# Residual splitting under continuous-wave heteronuclear decoupling

## Premises

**Student:** A continuous radio-frequency field on the protons rotates $I_z$, so a coupling proportional to $I_zS_z$ averages to zero. Why should the carbon line still be split?

**Lecturer:** That average is the first-order effect of the coupling. At second order the coupling combines with the proton's resonance offset, and their product survives. To derive this, take an isolated pair of spins 1/2, a proton $I$ and a carbon-13 nucleus $S$, in a strong static field along $z$, with no relaxation and no scalar coupling. Set $\hbar=1$, so that energies are angular frequencies. Work in the frame that rotates at the transmitter frequency for $I$ and at the resonance frequency for $S$. Keep the secular parts of the internal interactions and the co-rotating part of the radio-frequency field. The Hamiltonian is then

$$H(t)=\omega_1 I_x+\sigma(t)\,I_z+2d(t)\,I_zS_z. \tag{1}$$

Here $\omega_1>0$ is the proton nutation frequency, and $\sigma(t)$ is the proton's offset from the transmitter, including its shift anisotropy. The dipolar term has $d=bP_2(\cos\theta)$, where $b$ is the signed dipolar coupling constant, $\theta$ is the angle between the internuclear vector and the static field, and $P_2(x)=(3x^2-1)/2$.

If the sample spins at the rate $\omega_r$, both functions are periodic, and we write them as finite Fourier sums:

$$\sigma(t)=\sum_n\sigma_ne^{in\omega_rt},\qquad d(t)=\sum_n d_ne^{in\omega_rt}. \tag{2}$$

Both are real, so $\sigma_{-n}=\sigma_n^*$ and $d_{-n}=d_n^*$. For a static pair each sum reduces to its $n=0$ term. We treat one orientation of the pair in the sample.

**Student:** You have left out the carbon's own shift anisotropy. Could that not split the line as well?

**Lecturer:** A term $\omega_S(t)S_z$ commutes with (1) at all times. It multiplies the carbon signal by the phase factor $\exp\left(i\int_0^t\omega_S\,dt'\right)$, which is common to both members of a doublet and leaves their separation unchanged. We therefore omit it.

For the signal, let the traceless part of the initial density operator be proportional to $S_x$, with the proton unpolarised. With $U(t)$ the propagator of (1) and $S_+=S_x+iS_y$, define

$$G(t)=\mathrm{Tr}\left[S_+\,U(t)\,S_x\,U^\dagger(t)\right],$$

which has $G(0)=1$. A term $e^{i\omega t}$ in $G$ is a spectral line at $\omega$, and its coefficient is the weight of that line.

## Two problems for one proton

**Student:** That is a time-dependent problem with four levels. How do you reduce it without approximating?

**Lecturer:** $S_z$ commutes with $H(t)$, so the Hamiltonian has one block for $S_z=+1/2$ and one for $S_z=-1/2$. Each block describes a lone proton:

$$H_\pm(t)=\omega_1I_x+\beta_\pm(t)\,I_z,\qquad \beta_\pm=\sigma\pm d. \tag{3}$$

Call their propagators $U_\pm$. The operator $S_+=|+\rangle\langle-|$ selects the element $\langle-|US_xU^\dagger|+\rangle=\tfrac12U_-U_+^\dagger$, so

$$G(t)=\tfrac12\,\mathrm{Tr}_I\left[U_-(t)\,U_+^\dagger(t)\right], \tag{4}$$

with the trace taken over the proton states. The carbon signal thus compares the proton's motion in the two fields. For a static pair with $\omega_1=0$, the product is $\exp(2i\,d\,t\,I_z)$ and $G=\cos(dt)$. The undecoupled spectrum is a doublet at $\pm d$, with splitting $2|d|$.

## The static pair

**Student:** Before you expand anything, can you show that a splitting remains with the field switched on?

**Lecturer:** For constant $\sigma$ and $d$ the problem has a closed solution. In each block the proton precesses about a fixed axis, with frequency and unit vector

$$\Omega_\pm=\sqrt{\omega_1^2+(\sigma\pm d)^2},\qquad \mathbf e_\pm=\frac{(\omega_1,\,0,\,\sigma\pm d)}{\Omega_\pm}.$$

Since $(2\,\mathbf e_\pm\cdot\mathbf I)^2=1$, the exponential series sums to

$$U_\pm=\cos\frac{\Omega_\pm t}{2}-2i\,(\mathbf e_\pm\cdot\mathbf I)\sin\frac{\Omega_\pm t}{2}.$$

Insert this in (4), and use $\mathrm{Tr}\,I_j=0$ and $\mathrm{Tr}(I_jI_k)=\delta_{jk}/2$. With $\chi$ the angle between the two axes,

$$G=\cos\frac{\Omega_+t}{2}\cos\frac{\Omega_-t}{2}+\cos\chi\,\sin\frac{\Omega_+t}{2}\sin\frac{\Omega_-t}{2}.$$

The product formulas for sines and cosines turn this into

$$G=\cos^2\frac{\chi}{2}\,\cos\frac{(\Omega_+-\Omega_-)t}{2}+\sin^2\frac{\chi}{2}\,\cos\frac{(\Omega_++\Omega_-)t}{2}, \tag{5}$$

where

$$\cos\chi=\mathbf e_+\cdot\mathbf e_-=\frac{\omega_1^2+\sigma^2-d^2}{\Omega_+\Omega_-}.$$

There are four lines. An outer pair lies at $\pm(\Omega_++\Omega_-)/2$ with total weight $\sin^2(\chi/2)$, and an inner pair lies at $\pm\Delta/2$, where $\Delta=\Omega_+-\Omega_-$. This $\Delta$ is the signed residual splitting, and the inner lines are $|\Delta|$ apart. Because $\Omega_+^2-\Omega_-^2=4\sigma d$,

$$\Delta=\frac{4\sigma d}{\Omega_++\Omega_-}. \tag{6}$$

Now let $|\sigma|,|d|\ll\omega_1$. The axes are then tilted from $x$ by approximately $(\sigma\pm d)/\omega_1$, so $\chi\approx2|d|/\omega_1$. The outer weight is $d^2/\omega_1^2$ to leading order, and the inner pair carries the rest. Expanding the roots gives

$$\Omega_\pm=\omega_1+\frac{(\sigma\pm d)^2}{2\omega_1}-\frac{(\sigma\pm d)^4}{8\omega_1^3}+\dots,$$

and subtracting gives

$$\Delta=\frac{2\sigma d}{\omega_1}-\frac{\sigma d\,(\sigma^2+d^2)}{\omega_1^3}+\dots \tag{7}$$

**Student:** I expected a second-order term $d^2/\omega_1$. Where has it gone?

**Lecturer:** Both $\Omega_+$ and $\Omega_-$ contain $d^2/(2\omega_1)$, and both contain $\sigma^2/(2\omega_1)$, so these cancel in the difference. Reversing the carbon spin reverses $d$, and the difference retains the terms odd in $d$. At second order that is the cross term $\sigma d$. For $\sigma=0$, equation (6) gives $\Delta=0$ at any $\omega_1$, and the coupling shows itself in the outer lines, whose weight is then $d^2/(\omega_1^2+d^2)$.

## Periodic modulation

**Student:** For a spinning sample, why not put $\sigma(t)$ and $d(t)$ into (7) and average over a rotor period?

**Lecturer:** The Hamiltonians at different times do not commute, so the propagator is not the exponential used above. We must solve the equation of motion. Take one block and drop its label. Expand the proton state in the eigenstates of $I_x$, with amplitude $a$ for eigenvalue $+1/2$ and $c$ for $-1/2$. Choose their phases so that both off-diagonal elements of $I_z$ equal $1/2$. The Schrödinger equation reads

$$i\dot a=\frac{\omega_1}{2}a+\frac{\beta}{2}c,\qquad i\dot c=-\frac{\omega_1}{2}c+\frac{\beta}{2}a. \tag{8}$$

For the ratio $u=c/a$, the quotient rule gives

$$i\dot u=-\omega_1u+\frac{\beta}{2}\left(1-u^2\right), \tag{9}$$

and the first of equations (8) becomes $i\dot a/a=(\omega_1+\beta u)/2$. Suppose that $u$ is a solution of (9) with the rotor period. Integrating the equation for $a$ then shows that $a$ is $e^{-i\Omega t/2}$ times a periodic function, with

$$\Omega=\omega_1+\overline{\beta u}. \tag{10}$$

The bar denotes the mean over a rotor period. This $\Omega$ is real, because the norm $|a|^2(1+|u|^2)$ is conserved and $u$ is periodic.

**Student:** Equation (9) is nonlinear. What have you gained?

**Lecturer:** Its periodic solution can be built in powers of $\beta$. Let $\beta_n$ be the Fourier coefficients of $\beta(t)$, and add the premise

$$\varepsilon=\frac{\max_k|\beta_k|}{\min_n|\omega_1-n\omega_r|}\ll1 \tag{11}$$

for both blocks, with $n$ running over all integers. At first order we drop $u^2$ and put $u=\sum_nu_ne^{in\omega_rt}$. Comparing coefficients in (9) gives $-n\omega_ru_n=-\omega_1u_n+\beta_n/2$, so

$$u_n=\frac{\beta_n}{2(\omega_1-n\omega_r)}.$$

The dropped term $\beta u^2$ is of third order, so it first enters (10) at fourth order. The mean of the product is $\overline{\beta u}=\sum_n\beta_{-n}u_n$, and $\beta_{-n}\beta_n=|\beta_n|^2$. Through second order, therefore,

$$\Omega=\omega_1+\frac12\sum_n\frac{|\beta_n|^2}{\omega_1-n\omega_r}.$$

The numerator is the same for $n$ and $-n$. We may thus replace $1/(\omega_1-n\omega_r)$ by half its sum with $1/(\omega_1+n\omega_r)$, which gives

$$\Omega=\omega_1+\frac12\sum_n|\beta_n|^2\,\frac{\omega_1}{\omega_1^2-n^2\omega_r^2}. \tag{12}$$

**Student:** That is the phase rate of one special proton state. Why should it set a frequency in the carbon spectrum?

**Lecturer:** If $(a,c)$ solves (8), complex conjugation shows that $(-c^*,a^*)$ solves it too. This second solution is orthogonal to the first and carries the factor $e^{+i\Omega t/2}$. Normalise both, take $a(0)$ real and positive, and use their periodic parts as the columns of a unitary matrix $P(t)$. The propagator takes the Floquet form

$$U(t)=P(t)\,e^{-i\Omega tI_x}\,P^\dagger(0).$$

Under (11), both $u$ and the periodic part of the phase of $a$ are of order $\varepsilon$ or smaller. Hence $P(t)=1+O(\varepsilon)$, and since $P$ is periodic, this deviation does not grow with time. Inserting the propagators of the two blocks in (4) gives

$$G(t)=\tfrac12\,\mathrm{Tr}_I\,e^{i(\Omega_+-\Omega_-)tI_x}+O(\varepsilon)=\cos\frac{\Delta t}{2}+O(\varepsilon).$$

The dominant lines are again a doublet with $\Delta=\Omega_+-\Omega_-$. The Fourier coefficients in the two blocks are $\sigma_n\pm d_n$, and

$$|\sigma_n+d_n|^2-|\sigma_n-d_n|^2=4\,\mathrm{Re}(d_n\sigma_{-n}).$$

Subtracting the two versions of (12) gives the second-order residual splitting:

$$\boxed{\Delta=2\sum_n\mathrm{Re}(d_n\sigma_{-n})\,\frac{\omega_1}{\omega_1^2-n^2\omega_r^2}} \tag{13}$$

It rests on the Hamiltonian (1) and the condition (11). For a static pair, the $n=0$ term gives $2\sigma d/\omega_1$, in agreement with the leading term of (7).

## Magic-angle spinning

**Student:** Magic-angle spinning averages both the dipolar coupling and the shift anisotropy to zero. Does (13) not vanish with them?

**Lecturer:** Two functions with zero mean can have a product with nonzero mean. Put the rotor axis at the angle $\theta_m$ to the field, with $\cos\theta_m=1/\sqrt3$. Let the internuclear vector have polar angle $\vartheta$ and azimuth $\varphi$ in the rotor, and write $\psi=\omega_rt+\varphi$. The spherical law of cosines gives

$$\cos\theta=\frac{1}{\sqrt3}\cos\vartheta+\sqrt{\frac23}\,\sin\vartheta\cos\psi.$$

On squaring and using $\cos^2\psi=(1+\cos2\psi)/2$, the constant terms in $P_2$ cancel:

$$P_2(\cos\theta)=\frac{\sqrt2}{2}\sin2\vartheta\cos\psi+\frac12\sin^2\vartheta\cos2\psi.$$

The harmonics stop at $|n|=2$, and

$$d_0=0,\qquad d_1=\frac{\sqrt2}{4}\,b\sin2\vartheta\;e^{i\varphi},\qquad d_2=\frac b4\sin^2\vartheta\;e^{2i\varphi}.$$

Take the proton shift tensor to be axially symmetric, so that $\sigma=\sigma_{\rm iso}+\delta\,P_2(\cos\theta')$. Here $\delta$ is the anisotropy in angular frequency units, and $\theta'$ is the angle between the symmetry axis and the field. If that axis has rotor angles $\vartheta'$ and $\varphi'$, then $\sigma_0=\sigma_{\rm iso}$, while $\sigma_1$ and $\sigma_2$ follow from $d_1$ and $d_2$ on replacing $b,\vartheta,\varphi$ by $\delta,\vartheta',\varphi'$.

Because $d_0=0$, the isotropic offset drops out of (13). The terms $n$ and $-n$ are equal, which leaves

$$\Delta=4\omega_1\left[\frac{C_1}{\omega_1^2-\omega_r^2}+\frac{C_2}{\omega_1^2-4\omega_r^2}\right], \tag{14}$$

with $C_n=\mathrm{Re}(d_n\sigma_{-n})$ given by

$$C_1=\frac{b\delta}{8}\sin2\vartheta\,\sin2\vartheta'\cos(\varphi-\varphi'),$$

$$C_2=\frac{b\delta}{16}\sin^2\vartheta\,\sin^2\vartheta'\cos2(\varphi-\varphi').$$

Both coefficients are proportional to $b\delta$. Under magic-angle spinning the second-order splitting is a cross term between the dipolar coupling and the proton shift anisotropy.

**Student:** Then can I not narrow it by spinning faster?

**Lecturer:** Consider rates that satisfy (11). For $\omega_r\ll\omega_1$, equation (14) tends to

$$\Delta\approx\frac{4(C_1+C_2)}{\omega_1}=\frac{2\,\overline{\sigma d}}{\omega_1},$$

since $\overline{\sigma d}=\sum_nd_n\sigma_{-n}=2(C_1+C_2)$. This is the average you proposed earlier, and it is independent of the spinning rate. As $\omega_r$ rises towards $\omega_1/2$, both denominators in (14) decrease, so each nonzero term grows in magnitude. Throughout this range, faster spinning suppresses neither term.

**Student:** Yet both denominators become large if I spin fast enough.

**Lecturer:** They do in the opposite regime, $\omega_r\gg\omega_1$, where (14) becomes

$$\Delta\approx-\frac{\omega_1}{\omega_r^2}\,(4C_1+C_2).$$

There the splitting falls as $\omega_r^{-2}$ at fixed $\omega_1$, and it grows in proportion to $\omega_1$ at fixed $\omega_r$. 

The spinning rate $\omega_r$ runs through both regimes in the plot, which shows the magnitude of (14) at fixed $\omega_1$ for an orientation with $C_1=C_2$, relative to the slow-spinning value $\Delta_{\rm slow}=4(C_1+C_2)/\omega_1$. The splitting starts on a plateau, rises as $\omega_r$ approaches $\omega_1/2$, and joins the $\omega_r^{-2}$ decline only beyond $\omega_r=\omega_1$. The dip between the two peaks is a zero at which the two terms of (14) cancel, while close to the peaks themselves condition (11) fails.

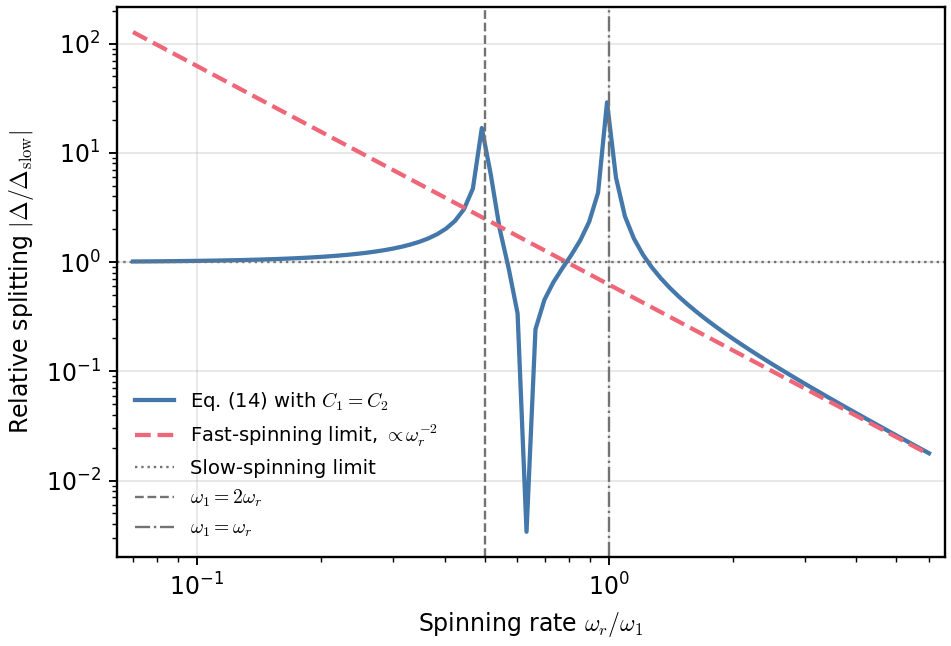

## Rotary resonance

**Student:** Between those regimes, (14) diverges at $\omega_1=2\omega_r$ and at $\omega_1=\omega_r$. How can a bounded Hamiltonian give an infinite splitting?

**Lecturer:** At these rotary resonances a denominator in (11) vanishes, so (14) does not apply, and we return to (8). Set $\omega_1=n\omega_r$ with $n=1$ or $2$, and substitute $a=Ae^{-i\omega_1t/2}$ and $c=Be^{i\omega_1t/2}$:

$$i\dot A=\frac{\beta}{2}e^{in\omega_rt}B,\qquad i\dot B=\frac{\beta}{2}e^{-in\omega_rt}A.$$

If all $|\beta_k|\ll\omega_r$, the amplitudes change little in one rotor period, and first-order average Hamiltonian theory replaces the coefficients by their means:

$$i\dot A=\frac{\beta_n^*}{2}B,\qquad i\dot B=\frac{\beta_n}{2}A.$$

This is precession at the frequency $|\beta_n|$ about a fixed axis perpendicular to $x$, whose direction is set by the phase of $\beta_n$. The substitution is the same unitary transformation in both blocks, so it cancels in the trace (4). Equation (5) therefore holds to this order with $\Omega_\pm$ replaced by $|\sigma_n\pm d_n|$, and with $\chi$ the angle between the complex numbers $\sigma_n+d_n$ and $\sigma_n-d_n$.

All four line positions are finite and of first order in the interactions. For $\sigma_n=0$ the two axes are opposite, so $\chi=\pi$ and $G=\cos(|d_n|t)$. The line is then split by $2|d_n|$ even without shift anisotropy. The poles of (14) mark the conditions at which the radio-frequency field recouples the dipolar interaction.

## A static carbon–proton pair

**Student:** How large is the splitting for a static pair irradiated 5 kHz off the proton resonance, and is second order enough there?

**Lecturer:** Take $\sigma/2\pi$ = 5 kHz and a model pair with an assumed coupling constant $b/2\pi$ = −20 kHz, so that the numbers below belong to this model. Place the internuclear vector perpendicular to the field. Then $P_2=-1/2$ and $d/2\pi$ = 10.0 kHz, and the undecoupled splitting is 20.0 kHz.

With $\omega_1/2\pi$ = 100 kHz, the two proton precession frequencies are $\Omega_+/2\pi$ = 101.119 kHz and $\Omega_-/2\pi$ = 100.125 kHz. Their difference is the residual splitting, 994 Hz. The table gives $\Delta/2\pi$ at this field, at half of it and at twice it, together with the total weight of the outer lines from (5).

| $\omega_1/2\pi$ (kHz) | Second order, eq. (13) (Hz) | Through fourth order, eq. (7) (Hz) | Closed form, eq. (6) (Hz) | Outer weight (%) |
|---|---|---|---|---|
| 50 | 2000.00 | 1950.00 | 1952.15 | 3.78 |
| 100 | 1000.00 | 993.75 | 993.82 | 0.985 |
| 200 | 500.00 | 499.22 | 499.22 | 0.249 |

The second-order value lies above the closed form in every row, because $\Omega_++\Omega_->2\omega_1$ in (6). In the middle row it is too large by 0.62 %, which matches the relative correction $(\sigma^2+d^2)/(2\omega_1^2)$ from (7).

**Student:** So doubling the field roughly halves the splitting. What would remove it altogether?

**Lecturer:** Moving the transmitter onto the proton resonance makes $\sigma=0$, and (6) then gives $\Delta=0$. At $\omega_1/2\pi$ = 100 kHz, the doublet of 994 Hz collapses into a single line with weight $\omega_1^2/(\omega_1^2+d^2)$, which is 99.0 % of the carbon signal.